# When adding two thicknesses gives the scale length

In a transistor below threshold, the potential added by source and drain fades along the channel as $e^{-\pi y/\Lambda}$. A short scale length $\Lambda$ means good gate control. Here it is calculated for a model: an insulator (thickness $t_i$, permittivity $\epsilon_i$) on a depleted semiconductor ($t_s=30$ nm, $\epsilon_s=9.52$).

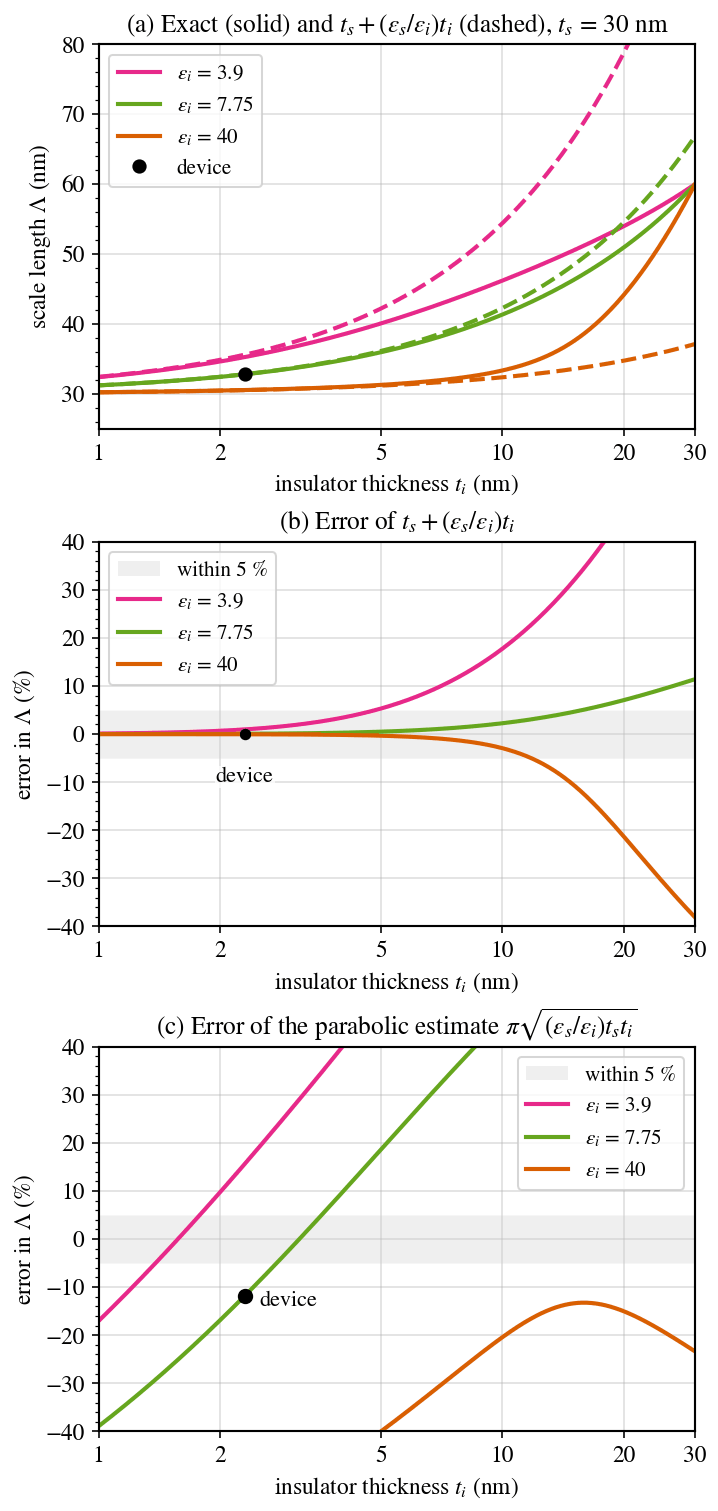

**1. Fit a wave.** Laplace's equation turns exponential decay along the channel into a sine across the layers. The added potential is zero at the gate and at the bottom of the depleted layer. With no insulator, half a wave fills the semiconductor, so $\Lambda=t_s$.

**2. Add the insulator.** It takes up a phase $a=\pi t_i/\Lambda$, and the semiconductor's phase falls short of $\pi$ by $b=\pi-\pi t_s/\Lambda$. Rearranged, these definitions give $\Lambda=t_s+(b/a)\,t_i$.

**3. Match at the interface.** Continuous potential and continuous $\epsilon\times$ slope require $\tan b/\tan a=\epsilon_s/\epsilon_i$. For small angles the tangents equal the angles, which gives the dashed lines in (a):

$$\Lambda\approx t_s+\frac{\epsilon_s}{\epsilon_i}t_i$$

**4. Predict the error.** Tangents grow faster than their angles. If $\epsilon_s>\epsilon_i$, then $b>a$ and the formula overshoots; if $\epsilon_s<\epsilon_i$, it undershoots. Check the signs in (b). With equal permittivities it would be exact, so see which curve stays longest in the grey band.

**5. Check the right edge of (a).** At $t_i=t_s$ each layer holds a quarter wave. The slope at the interface is zero, permittivity drops out, and the solid curves meet.

**6. Compare the parabolic estimate.** It contains $\sqrt{t_i}$, so it tends to zero for a thin insulator, where $\Lambda$ should tend to $t_s$. In (c), two curves merely pass through the band; the third never reaches it.

**Range:** for all three insulators, the sum is within 5 % from 1 nm to almost 5 nm, about one sixth of $t_s$. For thicker insulators, find where your curve leaves the band in (b).

Time and hardware: the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
